Numerical diffusion of hopping and upwind drift in k-space: limits, scaling, and cold electrons in a Ge-like band

1. Premises and the result to be scaled

I follow independent carriers on a uniform, unbounded k-mesh with cell width Δ and time step τ. The k-axis points along the force, whose magnitude is F = eE for a field of magnitude E. Between collisions the Boltzmann equation moves every carrier at the rate dk/dt = F/ħ.

The cellular automaton replaces this motion by a lottery: in each step a carrier hops one cell forward with probability

p = Fτ/(ħΔ),

and otherwise stays. The mean step is pΔ = Fτ/ħ, so the mean drift is right. One hop variable is 0 or 1, so its variance is p(1 − p). Independent steps add their variances, and after n steps

Var k = n p(1 − p)Δ².

I define the diffusion coefficient by Var k = 2D_k t with t = nτ. Then

D_k = p(1 − p)Δ²/(2τ) = (FΔ/2ħ)(1 − p).

In a parabolic band with mass m the energy is ħ²k²/(2m). At equal mean k, the extra variance raises the mean energy at the rate

P = ħ²D_k/m = (ħFΔ/2m)(1 − p).

P is a power per carrier, and it comes on top of the work done by the force.

The expected occupation f_j of cell j obeys

f_j(t + τ) = (1 − p)f_j(t) + p f_{j−1}(t).

This is the first-order upwind scheme with a forward time step. The two methods therefore share D_k and P; the automaton adds sampling noise around the same mean.

2. Dimensional analysis

Collisionless drift contains F and ħ through the ratio F/ħ alone. I am left with D_k, F/ħ, Δ and τ, built from two dimensions, wave number and time. Two groups remain, so

D_kτ/Δ² = ψ(p).

A carrier that never hops and one that hops at every step both have zero variance, which fixes ψ(0) = ψ(1) = 0. The hop variance supplies the function between them: ψ = p(1 − p)/2.

Collisions and temperature bring in two more wave numbers:

k_d = Ft_s/ħ, the mean drift in a mean free time t_s;
k_T = √(m k_BT)/ħ, the thermal width along one axis.

With energies in units of k_BT, the groups are p, N = t_s/τ and k_T/Δ. The ratio k_d/Δ = pN is the mean number of hops per free flight.

3. Small and large p

I first vary one quantity at a time.

Time step. At fixed F and Δ, D_k falls linearly with τ. For τ → 0 it tends to FΔ/(2ħ), not to zero. Refining time alone makes the diffusion larger.

Cell width. At fixed F and τ,

D_k = (F/2ħ)(Δ − Δ₁), Δ₁ = Fτ/ħ.

The diffusion vanishes linearly at Δ₁, where p = 1. If I instead refine Δ and τ together at fixed p, D_k is proportional to Δ.

Force. At fixed Δ and τ, P is a parabola in F. It starts as ħFΔ/(2m), peaks at p = 1/2 with the value ħ²Δ²/(8mτ), and returns to zero at p = 1. Near that end it is (ħ²Δ²/2mτ)(1 − p) to leading order.

Beyond p = 1 the lottery has no meaning, and the upwind scheme is unstable. A mode exp(ijθ) is multiplied in each step by g = 1 − p + p exp(−iθ), with

|g|² = 1 − 4p(1 − p) sin²(θ/2).

For 0 ≤ p ≤ 1 no mode grows. For p > 1 the mode θ = π grows by the factor 2p − 1 per step.

4. Long and short waves, late and early times

For small θ I expand the logarithm of g:

ln g = −ipθ − p(1 − p)θ²/2 + ip(1 − p)(1 − 2p)θ³/6 + …

The first term is drift and the second is diffusion with the D_k above. The third is the leading correction to the drift-diffusion picture. Its size relative to the second is |1 − 2p|θ/3. For structure of width k_T I set θ = Δ/k_T, so the correction is small when |1 − 2p|Δ ≪ 3k_T. It vanishes at p = 1/2.

In time, the same third cumulant gives the skewness (1 − 2p)/√(np(1 − p)). The spread becomes Gaussian for np(1 − p) ≫ 1. At the other end, np ≪ 1, most carriers have not hopped: the unmoved fraction is (1 − p)ⁿ ≈ 1 − np. The variance formula, and with it P, holds at both ends because it never used the Gaussian shape.

Spread and drift compete too. The width √(2D_k t) equals the drift Ft/ħ at

t_x = ħΔ(1 − p)/F,

after a drift of 1 − p cells. Earlier than t_x the spurious width is larger than the drift; later it is smaller, and their ratio falls as √(t_x/t).

5. Adding collisions

I now let each carrier, after every drift step, scatter with probability s. A scattered carrier is redrawn from a fixed distribution even in k. I sample the state after the scattering stage. The number n of drift steps since the last collision then has the probability s(1 − s)ⁿ, with mean N = (1 − s)/s. This defines t_s = Nτ.

The displacement is independent of the redrawn starting value, whose mean is zero, so the two mean energies add. The hop variance gathered per flight is Np(1 − p)Δ², and the steady spurious energy is

W_hop = P t_s = (ħ²/2m)Δk_d(1 − p).

To see what this is added to, I solve for the displacement distribution h_j. In steady state

h_j = (1 − s)[(1 − p)h_j + p h_{j−1}] for j ≥ 1.

Successive cells have the ratio k_d/(Δ + k_d), and the unmoved fraction is h₀ = Δ/(Δ + k_d). The time step has dropped out. The second moment of this geometric distribution gives the whole energy gained from the field:

W = (ħ²/2m)(2k_d² + Δk_d).

Continuous drift with exponentially distributed flight times gives the first part alone,

W_J = ħ²k_d²/m = F²t_s²/m,

which is the Joule power F²t_s/m times t_s. The total error is therefore

W_err = ħ²Δk_d/(2m).

A share 1 − p of it is hop noise. The share p comes from collisions being confined to the ends of time steps. Going to p = 1 at fixed Δ removes the first share and enlarges the second by the same amount. In this steady state a smaller error needs a smaller Δ.

Many hops per flight, k_d ≫ Δ. The distribution falls by a factor e over the distance

Δ/ln(1 + Δ/k_d) = k_d + Δ/2 − Δ²/(12k_d) + …

The leading correction stretches the tail by half a cell.

Few hops per flight, k_d ≪ Δ. The unmoved fraction tends to 1 − k_d/Δ. The mean k_d is carried by a few carriers that have jumped a full cell, and W_err is larger than W_J by the factor Δ/(2k_d).

6. The mesh against the thermal width

The redrawn distribution has its own mesh error. I place cell centres at k = jΔ and weight them with exp(−k²/2k_T²). Poisson summation of the normalising sum Z, followed by ⟨k²⟩ = k_T³ d(ln Z)/dk_T, gives for Δ ≪ k_T

⟨k²⟩ = k_T²[1 − 8π²(k_T/Δ)² exp(−2π²k_T²/Δ²) + …].

For Δ ≫ k_T the two cells next to the centre dominate, and ⟨k²⟩ → 2Δ² exp(−Δ²/2k_T²).

This error lowers the energy, while hopping raises it. It dies exponentially as Δ shrinks, while W_err dies linearly. A mesh that holds the equilibrium distribution well can thus still heat it.

7. Where the crossovers lie

Three energies compete: k_BT, W_J and W_hop. Their ratios are

W_J/k_BT = (k_d/k_T)²,
W_hop/W_J = Δ(1 − p)/(2k_d),
W_hop/k_BT = Δk_d(1 − p)/(2k_T²).

The Joule term is quadratic in the force and the hop term starts linearly. At fixed Δ, τ and t_s, lowering the field therefore raises W_hop/W_J, although for p < 1/2 W_hop itself shrinks.

For a field sweep I hold Δ, τ and t_s, so that p = k_d/(NΔ). Hop noise equals Joule heating at

k_J = ΔN/(2N + 1), or F = ħΔ/(2t_s + τ).

Below this force the hop noise is the larger of the two. Hop noise equals k_BT at

k_± = (N/2)[Δ ± √(Δ² − 8k_T²/N)],

provided the root is real. Between k₋ and k₊ it exceeds k_BT.

Can hop noise exceed both rivals at once? For N > 1/2 it rises with k_d all the way to k_J, where it equals ħ²k_J²/m. It therefore beats both somewhere if k_J > k_T, that is, if

Δ > (2 + 1/N)k_T.

For large N the three energies meet at k_d = k_T and Δ = 2k_T. On a mesh finer than this threshold, at least one of k_BT and W_J is not exceeded at any field.

Temperature and mass enter simply. With t_s held, W_hop does not depend on T, so W_hop/k_BT grows as 1/T on cooling. It also grows as 1/m. The ratio W_hop/W_J contains neither.

8. Numbers for a cold Ge-like band

I take T = 20 K and E = 50 V/cm. The band is a model: one isotropic parabolic valley with an assumed mass of 0.1 free-electron masses and an assumed mean free time of 5 ps. The assumed mesh has Δ = 0.1 nm⁻¹ and τ = 0.5 ps. The results below belong to this model.

The scales are

k_BT = 1.72 meV,
k_T = 0.0476 nm⁻¹,
k_d = 0.0380 nm⁻¹,
p = 0.0380.

The scheme is stable, with p far below 1; the field at which p reaches 1 is 1320 V/cm. A flight contains 0.380 hops on average, so I am in the few-hop regime, and a fraction 0.725 of the carriers has not moved since its last collision.

The diffusion coefficient is D_k = 3.65 × 10⁻⁴ nm⁻² ps⁻¹, and the spurious power is P = 0.278 meV/ps. Without collisions the spread would match the thermal width after k_T²/(2D_k) = 3.10 ps. It would stay larger than the drift until t_x = 12.7 ps, which is longer than the mean free time.

With collisions,

W_hop = 1.39 meV = 0.808 k_BT,
W_J = 1.10 meV = 0.638 k_BT,
W_err = 1.45 meV = 0.840 k_BT.

The hop noise is more than half of k_BT and exceeds the Joule heating. With t_s held, W_err would equal k_BT at 16.8 K.

The crossover fields are 62.5 V/cm for W_hop = k_BT and 62.7 V/cm for W_hop = W_J. They differ by less than one percent because Δ lies just above the threshold (2 + 1/N)k_T = 0.0999 nm⁻¹. W_hop falls back below k_BT at 1250 V/cm, close to the stability limit.

The energies per carrier W_hop and W_J are plotted against the field, with k_BT as a horizontal line, for Δ = 0.1 nm⁻¹, τ = 0.5 ps, t_s = 5 ps, T = 20 K and a mass of 0.1 free-electron masses. All three nearly meet at one point: at lower fields the hop noise exceeds the Joule heating but stays below k_BT, and at higher fields the Joule heating is the larger of the two. The hop noise passes through a maximum and drops below k_BT again near the right edge.

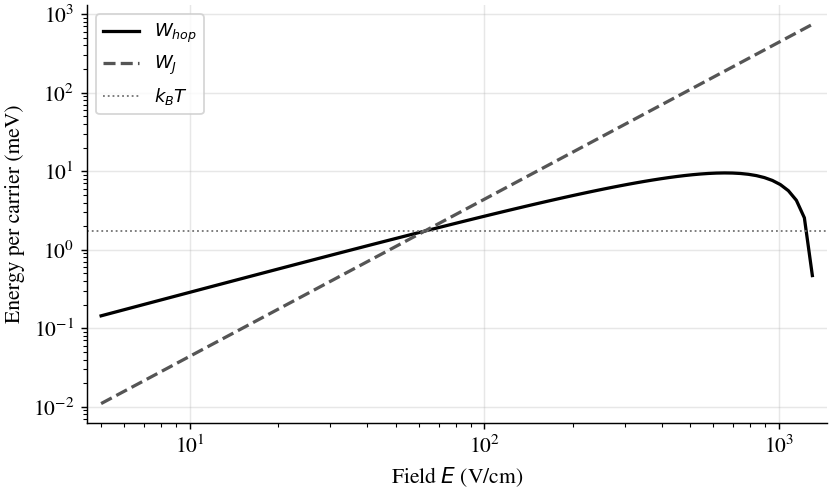

The mesh also holds only a fraction 0.799 of the thermal energy ½k_BT along the field axis. The axial energy comes out as 1.88 k_BT, where the continuous model has 1.14 k_BT.

9. Refining the mesh

At the same field and time step I compare three assumed cell widths:

Δ = 0.1 nm⁻¹: p = 0.0380, W_hop = 0.808 k_BT, W_err = 0.840 k_BT
Δ = 0.03 nm⁻¹: p = 0.127, W_hop = 0.220 k_BT, W_err = 0.252 k_BT
Δ = 0.01 nm⁻¹: p = 0.380, W_hop = 0.0521 k_BT, W_err = 0.0840 k_BT

The difference between the last two entries of each line is (ħ²/2m)k_dFτ/ħ, which does not depend on Δ. Here it is 0.0319 k_BT. It is the floor for W_err at this time step, reached at p = 1.

For a chosen tolerance W_err = ηk_BT the cell width must be

Δ_η = 2ηk_T²/k_d = 2ηm k_BT/(ħFt_s).

With η = 0.05 this is 0.00595 nm⁻¹. The present time step then gives p = 0.638, still stable.

To express this as a mesh size I use the TO phonon of Ge, 300.9 cm⁻¹ (compiled value, Ioffe Institute, 300 K), and carry it over to 20 K as a model assumption. Its quantum is 37.3 meV, which a carrier of the model band reaches at k = 0.313 nm⁻¹. From k = 0 to this point the first mesh has 3.13 cell widths and the refined one 52.5.

The upwind scheme updates every cell in each step, so I count its work as the number of cells times the number of steps. In d dimensions, with the mesh refined equally along all axes and the covered k-range and p fixed, the number of cells goes as Δ⁻ᵈ and the number of steps per simulated time as F/Δ. Inserting Δ_η gives

work ∝ F^(d+2) [t_s/(ηmT)]^(d+1).

For this scheme, with t_s and F held, halving the temperature in three dimensions costs a factor of 16 at the same relative heating error.